\section*{Glory undulations: response to changes of potential, mass and anisotropy}

\subsection*{Problem}

An atom of mass $m_1=39$ amu (K) collides with a molecule of mass $m_2=44$ amu (CO$_2$) at relative speed $v$. The reduced mass is $\mu$, the collision energy is $E=\mu v^2/2$, and $k=\mu v/\hbar$. The interaction is the Lennard-Jones $(n,6)$ potential
\begin{equation}
V(r)=\frac{\varepsilon}{n-6}\left[6\left(\frac{r_m}{r}\right)^{n}-n\left(\frac{r_m}{r}\right)^{6}\right],\qquad n>6,
\label{eq:V}
\end{equation}
with its minimum $-\varepsilon$ at $r_m$. The reference model has $n=12$ and the assumed parameters $\varepsilon=20$ meV and $r_m=0.5$ nm. All results belong to this model and are not measured properties of K + CO$_2$.

Derive the glory undulation $\Delta Q$ of the total cross section, and set the speed to the third glory maximum of the reference model. Predict, first by reasoning and then by calculation, the sign and size of the response to each of the following changes. The speed is held fixed unless stated otherwise.

\begin{enumerate}
\item[(a)] The depth $\varepsilon$ is multiplied by 1.1.
\item[(b)] The radius $r_m$ is multiplied by 1.1 and $\varepsilon$ is divided by the same factor.
\item[(c)] The atomic mass is raised to 41 amu with the same potential, once at fixed $v$ and once at fixed $E$.
\item[(d)] The wall is softened from $n=12$ to $n=8$ at fixed $\varepsilon$ and $r_m$.
\item[(e)] The attractive and repulsive terms are multiplied by $1+q_6P_2(\cos\gamma)$ and $1+q_{12}P_2(\cos\gamma)$, with the assumed values $q_6=q_{12}=0.15$. Here $\gamma$ is the angle between the molecular axis and the line of centres, and $P_2(u)=(3u^2-1)/2$. Consider also the second maximum.
\item[(f)] Starting from (e), $q_{12}$ is set to zero, or doubled, at fixed $q_6$.
\end{enumerate}

Use these premises. Many partial waves contribute, so their sum becomes an integral over $\lambda=l+\tfrac12=kb$, where $b$ is the impact parameter. The energy satisfies $E\gg\varepsilon$, and the phase shift is taken to first order in $V$ along a straight path. The maximum phase shift is large, and its contribution is taken in the leading order of stationary phase. In (e) and (f) the molecular axis stays fixed during a collision and its directions are uniformly distributed (sudden approximation).

\subsection*{Solution}

\subsubsection*{1. The undulation}

The optical theorem $Q=(4\pi/k)\,\mathrm{Im}f(0)$, with $f(0)=(2ik)^{-1}\sum_l(2l+1)(e^{2i\eta_l}-1)$, gives
\begin{equation}
Q=\frac{4\pi}{k^2}\int_0^\infty\lambda\,[1-\cos2\eta(\lambda)]\,d\lambda .
\label{eq:Q}
\end{equation}
The deflection $\Theta=2\,d\eta/d\lambda$, counted positive for repulsion, vanishes at the glory value $\lambda_g=kb_g$, where $\eta$ has its maximum $\eta_m$. The undulation $\Delta Q$ is the contribution of this stationary point to \eqref{eq:Q}. With $a=d\Theta/d\lambda<0$ at $\lambda_g$, the expansion is $2\eta=2\eta_m-|a|(\lambda-\lambda_g)^2/2$. The Fresnel integral
\begin{equation}
\int_{-\infty}^{\infty}e^{-i|a|x^2/2}\,dx=\sqrt{\frac{2\pi}{|a|}}\;e^{-i\pi/4}
\end{equation}
and the identity $-\cos(2\eta_m-\pi/4)=\sin(2\eta_m-3\pi/4)$ then give
\begin{equation}
\Delta Q=A\sin\left(2\eta_m-\frac{3\pi}{4}\right),\qquad
A=\frac{4\pi\lambda_g}{k^2}\sqrt{\frac{2\pi}{|a|}} .
\label{eq:dQ}
\end{equation}
By convention the glory maxima are those of the sine factor. They lie at $\eta_m=(N-\tfrac38)\pi$ with $N=1,2,3,\dots$, and the minima lie halfway between them in $\eta_m$.

\subsubsection*{2. The maximum phase}

Along the straight path $r^2=b^2+z^2$, and
\begin{equation}
\eta(b)=-\frac{1}{2\hbar v}\int_{-\infty}^{\infty}V\,dz,\qquad
\int_{-\infty}^{\infty}\frac{dz}{r^n}=\frac{I_n}{b^{n-1}},\qquad
I_n=\sqrt{\pi}\,\frac{\Gamma\left(\frac{n-1}{2}\right)}{\Gamma\left(\frac n2\right)} .
\end{equation}
In particular $I_6=3\pi/8$, $I_8=5\pi/16$ and $I_{12}=63\pi/256$. With $\beta=b/r_m$, the potential \eqref{eq:V} yields
\begin{equation}
\eta=\frac{\varepsilon r_m}{\hbar v}\,g(\beta),\qquad
g(\beta)=\frac{nI_6\beta^{-5}-6I_n\beta^{1-n}}{2(n-6)} .
\label{eq:g}
\end{equation}
Setting $g'=0$ gives the position, height and curvature of the maximum:
\begin{equation}
\beta_g^{\,n-6}=\frac{6(n-1)I_n}{5nI_6},\qquad
g_m=\frac{nI_6}{2(n-1)\beta_g^5},\qquad
g''(\beta_g)=-\frac{5(n-1)g_m}{\beta_g^2} .
\label{eq:gm}
\end{equation}
For $n=12$ these are $\beta_g=0.947$ and $g_m=0.843$. The curvature gives $|a|=10(n-1)\eta_m/\lambda_g^2$, so the two quantities that control \eqref{eq:dQ} are
\begin{equation}
\eta_m=g_m\frac{\varepsilon r_m}{\hbar v},\qquad
A=4\pi b_g^2\sqrt{\frac{\pi}{5(n-1)\eta_m}},\qquad b_g=\beta_g r_m .
\label{eq:work}
\end{equation}
The maxima occur at speeds $v_N$ with
\begin{equation}
\frac{1}{v_N}=\left(N-\frac38\right)\frac{\pi\hbar}{g_m\varepsilon r_m} .
\label{eq:vN}
\end{equation}
They are evenly spaced in $1/v$, and for a given $n$ the spacing determines $\varepsilon r_m$.

In the reference model the spacing is 0.245 s/km. The third maximum has $\eta_m=\eta_0=21\pi/8$ and lies at $v_3=1.55$ km/s. There $E/\varepsilon=12.9$, $\lambda_g=239$ and $\Delta Q=A_0=0.235$ nm$^2$. After any change that leaves the potential isotropic,
\begin{equation}
\Delta Q=A\cos\delta,\qquad \delta=2(\eta_m-\eta_0).
\label{eq:delta}
\end{equation}
A small fractional change of $\eta_m$ thus enters the phase $\delta$ multiplied by $2\eta_0=16.5$, and the relative amplitude multiplied by $-\tfrac12$.

\subsubsection*{3. Changes of the isotropic model}

\paragraph{(a) Deeper well.}
\emph{Reasoning.} The phase is proportional to $\varepsilon/v$, so every maximum moves to a speed higher by 10\%. At fixed speed the phase curve is more sharply peaked and fewer partial waves are stationary, so $A$ falls by about 5\%. The phase advances by $\delta=1.65$ rad, slightly more than $\pi/2$. Hence $\Delta Q$ should drop from its maximum to slightly below zero.

\emph{Calculation.} Equations \eqref{eq:work} to \eqref{eq:delta} give $\eta_m=9.07$, $A/A_0=0.953$ and $\Delta Q=-0.018$ nm$^2$. The third maximum moves to 1.71 km/s. Its height there is again $A_0$, because $b_g$ is unchanged and $\eta_m$ is again $\eta_0$.

\paragraph{(b) Wider and shallower well.}
\emph{Reasoning.} The product $\varepsilon r_m$ is unchanged, so no extremum moves. The amplitude scales as $b_g^2$ and should rise by about twice the fractional change of $r_m$, that is by about 20\%.

\emph{Calculation.} Here $\delta=0$ and $A/A_0=1.21$, so $\Delta Q=0.284$ nm$^2$. The positions of the extrema cannot distinguish this potential from the reference. The height of a maximum of known $N$ can: it gives $r_m$ through \eqref{eq:work}, and the spacing then gives $\varepsilon$.

\paragraph{(c) Heavier atom.}
\emph{Reasoning.} At fixed $v$ the mass does not occur in \eqref{eq:work}, so the response is zero. In \eqref{eq:dQ} the factors $\lambda_g\propto\mu$, $k^{-2}\propto\mu^{-2}$ and $|a|^{-1/2}\propto\mu$ cancel. At fixed $E$ the heavier pair is slower and $\eta_m\propto\sqrt{\mu}$. To first order in the mass change,
\begin{equation}
\frac{\Delta\mu}{\mu}=\frac{m_2}{m_1+m_2}\,\frac{\Delta m_1}{m_1},\qquad
\delta=\eta_0\frac{\Delta\mu}{\mu},
\end{equation}
which gives 2.7\% and 0.22 rad. The amplitude falls by the fraction $\Delta\mu/4\mu$ and the cosine by $\delta^2/2$. Together they lower $\Delta Q$ by about 3.2\%.

\emph{Calculation.} The reduced mass rises from 20.67 to 21.22 amu. At fixed $E$ the speed becomes 1.53 km/s, so that $\delta=0.217$ rad and $\Delta Q=0.228$ nm$^2$, a fall of 3.0\%. On an energy scale every maximum moves up by 2.65\%, while on a speed scale it stays in place.

\paragraph{(d) Softer wall.}
\emph{Reasoning.} With $y=r_m/r$, the two potentials differ by
\begin{equation}
V_{n=8}-V_{n=12}=-\varepsilon\,y^6(y^2-1)^2(y^2+2)\le0 .
\end{equation}
The phase therefore rises at every impact parameter, and the maxima move to higher speed. Since $\eta$ is stationary in $b$, the rise can be estimated by evaluating the new $g$ of \eqref{eq:g} at the old $\beta_g$. This gives 11.2\%, or $\delta\approx1.85$ rad. That angle lies between $\pi/2$ and $\pi$, so $\Delta Q$ should turn negative. The curvature factor $5(n-1)$ falls from 55 to 35, which outweighs the rise of $\eta_m$. With the old $b_g$, the amplitude should grow by about 19\%.

\emph{Calculation.} Equation \eqref{eq:gm} gives $\beta_g=\sqrt{7/8}$ and $g_m=0.940$, a rise of 11.5\%. Then $\delta=1.90$ rad, $A/A_0=1.16$ and $\Delta Q=-0.087$ nm$^2$. The third maximum moves to 1.73 km/s. If this pattern were analysed with the $(12,6)$ value of $g_m$, equation \eqref{eq:vN} would overestimate $\varepsilon r_m$ by the same 11.5\%.

Which changes of the potential move the glory pattern, and which alter its height? The figure shows $\Delta Q$ from \eqref{eq:dQ} against $v$ for the reference model ($n=12$, $\varepsilon=20$ meV, $r_m=0.5$ nm) and for cases (a), (b) and (d). The deeper well moves the maxima to higher speed at unchanged height, the wider and shallower well raises them in place, and the softer wall both moves and raises them; in (a) and (d) the shift is enough to make $\Delta Q$ negative at the marked speed $v_3=1.55$ km/s.

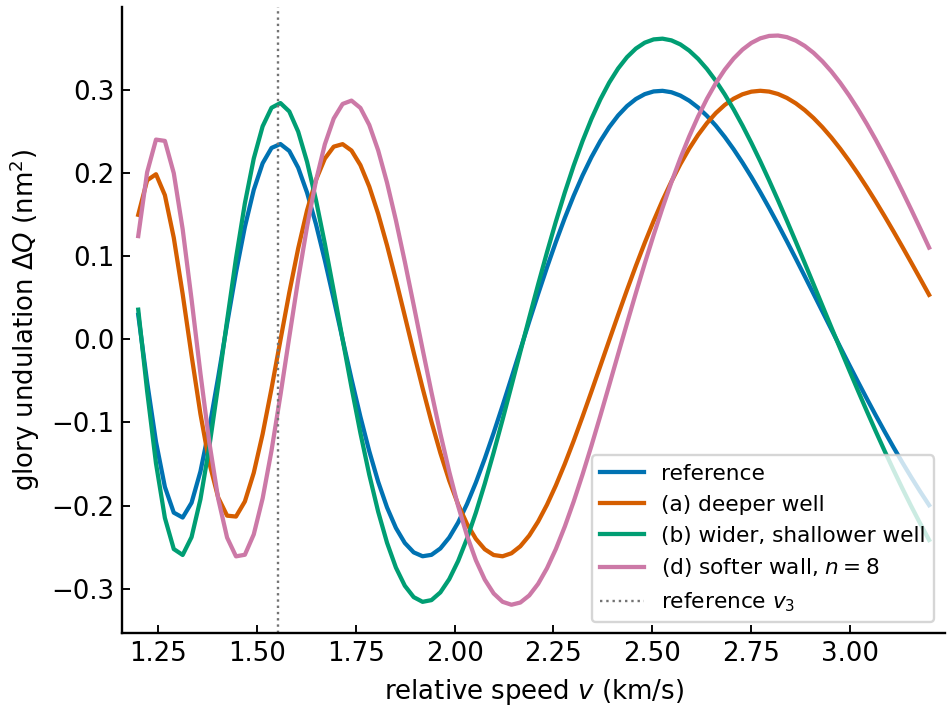

\subsubsection*{4. Quenching by anisotropy}

In the sudden approximation the forward amplitude is averaged over the direction $\mathbf e$ of the axis. The optical theorem then gives the total cross section, rotational transitions included, as the average $\langle\cdots\rangle$ of \eqref{eq:Q} over $\mathbf e$.

Take $z$ along the velocity and $x$ along the impact parameter, so that $\cos\gamma=(be_x+ze_z)/r$. The term odd in $z$ drops out of the path integral. With $I_{n+2}=(n-1)I_n/n$ the remainder is
\begin{equation}
\int_{-\infty}^{\infty}\frac{P_2(\cos\gamma)}{r^n}\,dz=\frac{I_n\,p_n}{b^{n-1}},\qquad
p_n=\frac{3}{2n}\left[(n-1)e_x^2+e_z^2\right]-\frac12 .
\end{equation}
The attractive part of the phase is therefore multiplied by $X=1+q_6p_6$ and the repulsive part by $Y=1+q_{12}p_{12}$, both positive for the values used here. Repeating the maximisation for $n=12$ multiplies $b_g$ by $(Y/X)^{1/6}$, and
\begin{equation}
\eta_m(\mathbf e)=\eta_mX^{11/6}Y^{-5/6},\qquad
A(\mathbf e)=A\,X^{-5/4}Y^{3/4},
\label{eq:XY}
\end{equation}
where $\eta_m$ and $A$ are the isotropic values.

For the predictions, linearise: keep the phase to first order in $q_6$ and $q_{12}$, and keep the amplitude at $A$. Then $\eta_m(\mathbf e)=\eta_m(1+w)$ with $w=\tfrac{11}{6}q_6p_6-\tfrac56q_{12}p_{12}$. Writing $e_z=u$ and $e_x=\sqrt{1-u^2}\cos\varphi$ gives
\begin{equation}
\begin{gathered}
w=w_0P_2(u)+w_2(1-u^2)\cos2\varphi,\\
w_0=\frac{15q_{12}-22q_6}{48},\qquad w_2=\frac{55\,(2q_6-q_{12})}{96} .
\end{gathered}
\label{eq:w}
\end{equation}
The average of \eqref{eq:dQ} becomes
\begin{equation}
\Delta Q=A\,|D|\sin\left(2\eta_m-\frac{3\pi}{4}+\arg D\right),\qquad D=\left\langle e^{2i\eta_mw}\right\rangle .
\end{equation}
The integral over $\varphi$ produces the Bessel function $J_0$:
\begin{equation}
D=\int_0^1J_0\!\left(2\eta_mw_2(1-u^2)\right)e^{2i\eta_mw_0P_2(u)}\,du .
\label{eq:D}
\end{equation}
At the reference speed $\Delta Q=A_0\,\mathrm{Re}\,D$. Because $\langle w\rangle=0$, expanding the exponential to second order gives
\begin{equation}
|D|\approx1-\frac{\sigma^2}{2},\qquad
\sigma^2=4\eta_m^2\langle w^2\rangle=4\eta_m^2\left(\frac{w_0^2}{5}+\frac{4w_2^2}{15}\right),
\label{eq:sigma}
\end{equation}
where $\sigma$ is the root-mean-square spread of the glory phase $2\eta_m(\mathbf e)$.

\paragraph{(e) Equal anisotropies.}
\emph{Reasoning.} $D$ is a mean of unit complex numbers with unequal phases, so $|D|<1$ and the undulation is quenched. Reversing the signs of both $q_6$ and $q_{12}$ turns $D$ into its complex conjugate, so the loss does not depend on their common sign. Equation \eqref{eq:sigma} gives $\sigma=0.75$ rad and predicts a loss of about 28\%. Since $\sigma\propto1/v$, the quenching weakens at higher speed. At the second maximum $\sigma$ is smaller by the factor $13/21$, and the predicted loss is about 11\%.

\emph{Calculation.} The integral \eqref{eq:D} gives $|D|=0.746$ at the third maximum, a loss of 25\%. At the second maximum, $v_2=2.51$ km/s, it gives $|D|=0.896$, a loss of 10\%.

\paragraph{(f) Changed anisotropy of the wall.}
\emph{Reasoning.} Attraction and repulsion enter the phase with opposite signs, so anisotropies of equal sign partly compensate. Setting $q_{12}=0$ removes the compensation. By \eqref{eq:w} it doubles $w_2$ and increases $|w_0|$, which raises $\sigma$ to 1.5 rad. With a spread near $\pi/2$, more than half of the amplitude should be lost. Doubling $q_{12}$ instead makes $w_2=0$ and leaves $w_0=q_6/6$. Then $\sigma=0.18$ rad, and the undulation should recover to within about 2\% of its isotropic size.

\emph{Calculation.} The table gives the results of \eqref{eq:D} at the reference speed. The last column, $\Delta Q_{\mathrm{nl}}$, is the orientation average of \eqref{eq:dQ} taken with \eqref{eq:XY} and no linearisation.

\begin{center}
\begin{tabular}{lcccccc}
\hline
Case & $q_6$ & $q_{12}$ & $|D|$ & $\arg D$ (rad) & $\Delta Q$ (nm$^2$) & $\Delta Q_{\mathrm{nl}}$ (nm$^2$)\\
\hline
Reference & 0 & 0 & 1 & 0 & 0.235 & 0.235\\
(f), isotropic wall & 0.15 & 0 & 0.281 & -0.733 & 0.049 & 0.053\\
(e) & 0.15 & 0.15 & 0.746 & -0.032 & 0.175 & 0.175\\
(f), doubled & 0.15 & 0.30 & 0.983 & -0.001 & 0.231 & 0.230\\
\hline
\end{tabular}
\end{center}

The largest difference between the last two columns is 1.8\% of $A_0$, and both place the three anisotropic cases in the same order. The case with the most anisotropic wall is the least quenched. The quenching is set by the combinations $w_0$ and $w_2$, so an undulation of nearly full amplitude does not imply a nearly isotropic potential.